Dear colleague,

The swing you see when resist thickness changes comes from interference between waves that have made different numbers of round trips inside the film. If $x$ is the factor by which one round trip multiplies the field amplitude, then the peak-to-valley swing of the coupled energy, divided by its midpoint, is

$$S=\frac{4x}{1+x^2},\qquad x=\sqrt{R_1R_2}\,e^{-\alpha D}.$$

Here $D$ is the resist thickness and $\alpha$ its absorption coefficient for intensity. $R_1$ and $R_2$ are the intensity reflectances of the top surface and of everything below the resist, both seen from inside the resist. Below I derive this and then apply it to a model ArF resist over an organic bottom coating.

## Premises and conventions

1. A monochromatic plane wave of vacuum wavelength $\lambda$ falls at normal incidence on flat, laterally uniform, isotropic layers, and all reflected waves are mutually coherent.
2. The resist responds linearly, and its complex index $N=n+i\kappa$ stays constant during the exposure.
3. Fields vary as $e^{-i\omega t}$. Depth $z$ runs downward from $z=0$ at the top of the resist to $z=D$ at its bottom.
4. The round-trip factor satisfies $0<x<1$.

With this time convention a downward wave in the resist is $e^{ikz}$, where

$$k=\frac{2\pi N}{\lambda}=k'+\frac{i\alpha}{2},\qquad k'=\frac{2\pi n}{\lambda},\qquad \alpha=\frac{4\pi\kappa}{\lambda}.$$

Its intensity falls as $|e^{ikz}|^2=e^{-\alpha z}$, which identifies $\alpha$ as the intensity absorption coefficient.

Let $t$ be the amplitude transmission coefficient from the ambient into the resist. Let $r_1=\sqrt{R_1}\,e^{i\theta_1}$ be the amplitude reflection coefficient met by an upward wave at the top surface, and $r_2=\sqrt{R_2}\,e^{i\theta_2}$ the one met by a downward wave at the bottom. The coefficient $r_2$ contains the whole stack under the resist, including interference inside the bottom coating. None of $t$, $r_1$ and $r_2$ depends on $D$.

## Step 1: the field inside the resist

Call $A$ the total amplitude of the downward wave just below the top surface. It travels to the bottom, acquires $e^{ikD}$, is reflected with $r_2$, and acquires another $e^{ikD}$ on the way up. The upward amplitude at the top is therefore

$$B=r_2e^{2ikD}A.$$

By linearity, $A$ is the sum of the transmitted incident wave and the reflected upward wave:

$$A=tE_0+r_1B=tE_0+r_1r_2e^{2ikD}A.$$

Solving for $A$ gives

$$A=\frac{tE_0}{1-r_1r_2e^{2ikD}}.$$

At depth $z$ the upward wave has travelled down to the bottom and back up by $D-z$, a total path of $2D-z$. The complete field is

$$E(z)=A\left[e^{ikz}+r_2e^{ik(2D-z)}\right].$$

The bracket describes how the light is distributed in depth. The prefactor $A$ sets the overall amplitude of the field.

## Step 2: the coupling factor

The round-trip product has the modulus and phase

$$r_1r_2e^{2ikD}=x\,e^{i\varphi},\qquad x=\sqrt{R_1R_2}\,e^{-\alpha D},\qquad \varphi=\frac{4\pi nD}{\lambda}+\theta_1+\theta_2.$$

The exponent in $x$ is $\alpha D$, although the light crosses the film twice. Each crossing reduces the amplitude by $e^{-\alpha D/2}$, and two crossings give $e^{-\alpha D}$.

Taking the squared modulus of $A$,

$$|A|^2=|tE_0|^2F,\qquad F=\frac{1}{|1-xe^{i\varphi}|^2}=\frac{1}{1+x^2-2x\cos\varphi}.$$

I call $F$ the coupling factor. It is the downward intensity just inside the resist, relative to the value with no wave returning from below. Setting $R_2=0$ gives $x=0$ and $F=1$, as this definition requires.

## Step 3: from the field to the absorbed energy

The energy absorbed per unit volume is proportional to $|E(z)|^2$, because the absorbed power density in a linear isotropic medium is $\tfrac12\omega\varepsilon_0\,\mathrm{Im}(N^2)\,|E|^2$. Squaring the field of Step 1 gives

$$\frac{|E(z)|^2}{|tE_0|^2F}=e^{-\alpha z}+R_2e^{-\alpha(2D-z)}+2\sqrt{R_2}\,e^{-\alpha D}\cos\!\left[2k'(D-z)+\theta_2\right].$$

The last term is the standing wave. Its amplitude does not depend on $z$, since the decay of the downward wave and the growth of the upward wave with depth compensate in the product. Its period is

$$P=\frac{\pi}{k'}=\frac{\lambda}{2n}.$$

I now define the coupled energy at depth $z$ as the absorbed energy averaged over one such period, in a window centred on $z$ that lies inside the film. The cosine averages to zero. Each of the two exponentials is multiplied by the same constant,

$$\frac1P\int_{z-P/2}^{z+P/2}e^{\mp\alpha z'}\,dz'=s\,e^{\mp\alpha z},\qquad s=\frac{\sinh(\alpha P/2)}{\alpha P/2}.$$

The coupled energy is therefore proportional to

$$\overline{|E|^2}=|tE_0|^2\,s\left[e^{-\alpha z}+R_2e^{-\alpha(2D-z)}\right]F.$$

At given $D$ and $z$, everything in front of $F$ is independent of the phase $\varphi$. The interference swing of the coupled energy is the swing of $F$.

The averaging window matters if you sum the absorbed energy over the entire film instead. The integral of the cosine term from $0$ to $D$ is

$$\frac{\sqrt{R_2}\,e^{-\alpha D}}{k'}\left[\sin(2k'D+\theta_2)-\sin\theta_2\right].$$

It vanishes when $D$ is a whole number of periods $P$. At other thicknesses it can leave a remainder, which the period-averaged energy used here does not contain.

## Step 4: peak, valley and midpoint

For fixed $x$, the denominator $1+x^2-2x\cos\varphi$ is smallest at $\cos\varphi=1$ and largest at $\cos\varphi=-1$. Hence

$$F_{\max}=\frac{1}{(1-x)^2},\qquad F_{\min}=\frac{1}{(1+x)^2}.$$

Since $x$ itself depends on $D$, these are two smooth envelope curves when plotted against thickness. The curve $F(D)$ runs between them. It touches the upper one where $\varphi$ is an even multiple of $\pi$ and the lower one where $\varphi$ is an odd multiple. I define the swing at thickness $D$ by the two envelopes at that same $D$.

Their separation is

$$F_{\max}-F_{\min}=\frac{(1+x)^2-(1-x)^2}{(1-x^2)^2}=\frac{4x}{(1-x^2)^2},$$

and their midpoint is

$$\frac{F_{\max}+F_{\min}}{2}=\frac{(1+x)^2+(1-x)^2}{2(1-x^2)^2}=\frac{1+x^2}{(1-x^2)^2}.$$

The common denominator cancels in the ratio, which leaves

$$\boxed{S=\frac{F_{\max}-F_{\min}}{\tfrac12(F_{\max}+F_{\min})}=\frac{4x}{1+x^2}}$$

For small $x$ the expansion is $S=4x-4x^3+\dots$, so to leading order

$$S\approx4x=4\sqrt{R_1R_2}\,e^{-\alpha D}.$$

The error of this short form follows from $4x=(1+x^2)S$: it overstates the swing by the fraction $x^2$.

## What this means for your data

**Peak-to-valley or half amplitude.** $S$ measures the full distance from valley to peak. If you quote a deviation of plus or minus some fraction about the midpoint, that fraction is $S/2=2x/(1+x^2)$.

**Midpoint or mean.** The midpoint of the envelopes differs from the average of $F$ over phase. To find the average, expand the field factor as a geometric series, $1/(1-xe^{i\varphi})=\sum_m x^me^{im\varphi}$. In the squared modulus, terms with different $m$ average to zero over a full cycle at fixed $x$, so

$$\langle F\rangle=\sum_{m=0}^{\infty}x^{2m}=\frac{1}{1-x^2}.$$

Dividing the peak-to-valley distance by this mean gives $4x/(1-x^2)$ instead of $4x/(1+x^2)$. The two normalisations agree to first order in $x$.

**Dose curves.** Suppose you measure the incident dose needed to bring the coupled energy at a chosen depth to a fixed threshold. At given $D$ and $z$ that dose is proportional to $1/F$, so its envelopes are proportional to $(1+x)^2$ and $(1-x)^2$. Their difference is $4x$ and their midpoint is $1+x^2$, in the same units. The relative dose swing is again $4x/(1+x^2)$, with peaks and valleys exchanged.

**Common thickness.** A contact with the upper envelope and the next contact with the lower one are separated by a phase of $\pi$, hence by a thickness $\lambda/(4n)$. Over that step $x$ falls by the factor $e^{-\alpha\lambda/(4n)}=e^{-\pi\kappa/n}$. To apply the formula, interpolate the two envelopes to one value of $D$ before taking their difference.

**Which lever to pull.** The derivative

$$\frac{dS}{dx}=\frac{4(1-x^2)}{(1+x^2)^2}$$

is positive for $0<x<1$, so every reduction of $x$ reduces the swing. Because $x$ contains $\sqrt{R_2}$, at fixed $R_1$ and $\alpha D$ the reflectance $R_2$ must fall by a factor of four to halve $x$.

## The reflectances for a bottom coating

For the illustration we need $r_1$ and $r_2$ from the layer indices. At normal incidence, continuity of the tangential electric and magnetic fields between nonmagnetic media $a$ and $b$ gives the Fresnel coefficients

$$r_{ab}=\frac{N_a-N_b}{N_a+N_b},\qquad t_{ab}=\frac{2N_a}{N_a+N_b}.$$

With ambient index $N_0$, the top coefficient is $r_1=(N-N_0)/(N+N_0)$.

Let the coating have index $N_c$ and thickness $d$, on a thick substrate of index $N_s$. Write $r_c=(N-N_c)/(N+N_c)$ for the resist–coating interface, $r_s=(N_c-N_s)/(N_c+N_s)$ for the coating–substrate interface, and $g=e^{4\pi iN_cd/\lambda}$ for one round trip in the coating.

A wave inside the coating meets its upper interface with coefficient $-r_c$. The argument of Step 1, applied to the coating with a downward wave of unit amplitude arriving from the resist, gives a downward amplitude $t_{\rm in}/(1+r_cr_sg)$. The fraction $r_sg$ of this returns to the upper interface and leaves with $t_{\rm out}$. From the Fresnel coefficients, $t_{\rm in}t_{\rm out}=4NN_c/(N+N_c)^2=1-r_c^2$. Adding the direct reflection,

$$r_2=r_c+\frac{(1-r_c^2)\,r_sg}{1+r_cr_sg}=\frac{r_c+r_sg}{1+r_cr_sg}.$$

Absorption in the coating makes $|g|$ smaller, and at given indices the coating thickness sets the phase of $r_sg$ relative to $r_c$.

## Numerical illustration: ArF resist over an organic bottom coating

Take an exposure wavelength of 193 nm. All layer data here are assumed values for a model stack, and the results belong to that model:

- ambient: assumed index 1;
- resist: assumed $n=$ 1.70, $\kappa=$ 0.02, thickness 200 nm;
- organic bottom coating: assumed index with real part 1.80 and imaginary part 0.35, thickness 80 nm;
- substrate: assumed index with real part 0.90 and imaginary part 2.80.

The resist absorption coefficient is $\alpha=$ 1.30 µm⁻¹, so $e^{-\alpha D}=$ 0.771. The top reflectance from inside is $R_1=$ 0.0673.

In the coating, the two competing amplitudes are $|r_c|=$ 0.0980 and $|r_sg|=$ 0.102. They combine to $|r_2|=$ 0.0162, which is smaller than either one, so they interfere destructively. For comparison I also place the same resist directly on the same substrate, where $r_2=(N-N_s)/(N+N_s)$.

| Quantity | With coating | Without coating |
|---|---|---|
| $R_2$ | 2.63 × 10⁻⁴ | 0.569 |
| $x$ | 0.00324 | 0.151 |
| $S=4x/(1+x^2)$, in % | 1.30 | 59.0 |
| Short form $4x$, in % | 1.30 | 60.3 |

In this model the coating lowers the peak-to-valley swing of the coupled energy from 59.0 % to 1.30 % of its midpoint. The swing period in resist thickness is $\lambda/(2n)=$ 56.8 nm, and between neighbouring contacts with the upper and lower envelopes $x$ changes by the factor 0.964.

The swing $S$ with the bottom coating is compared with the swing without it as the coating thickness $d$ varies, for a resist thickness fixed at 200 nm and the layer indices given above. The swing does not fall steadily as the coating gets thicker but passes through minima and maxima. Its deepest minimum lies close to the model thickness of 80 nm.

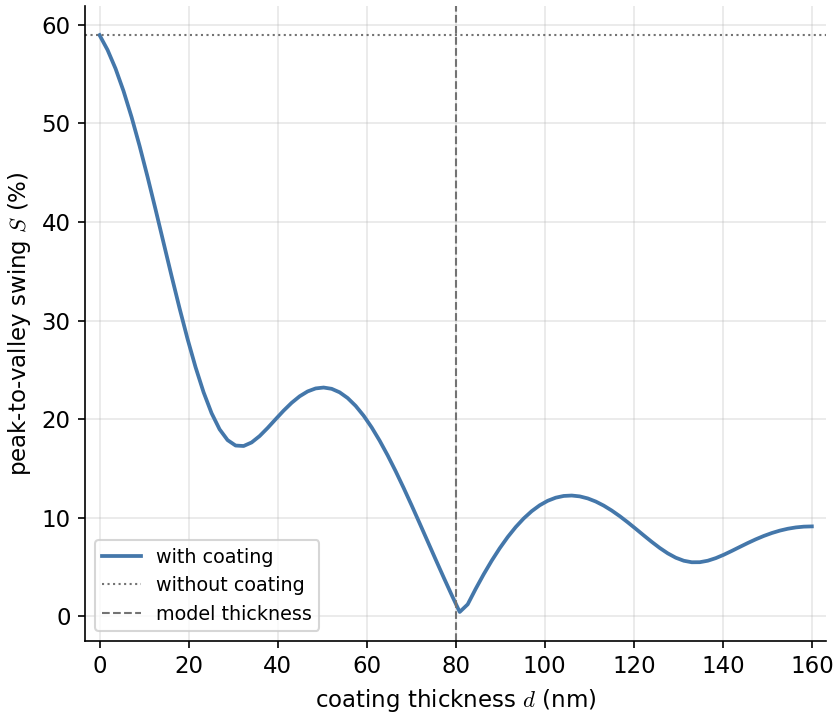

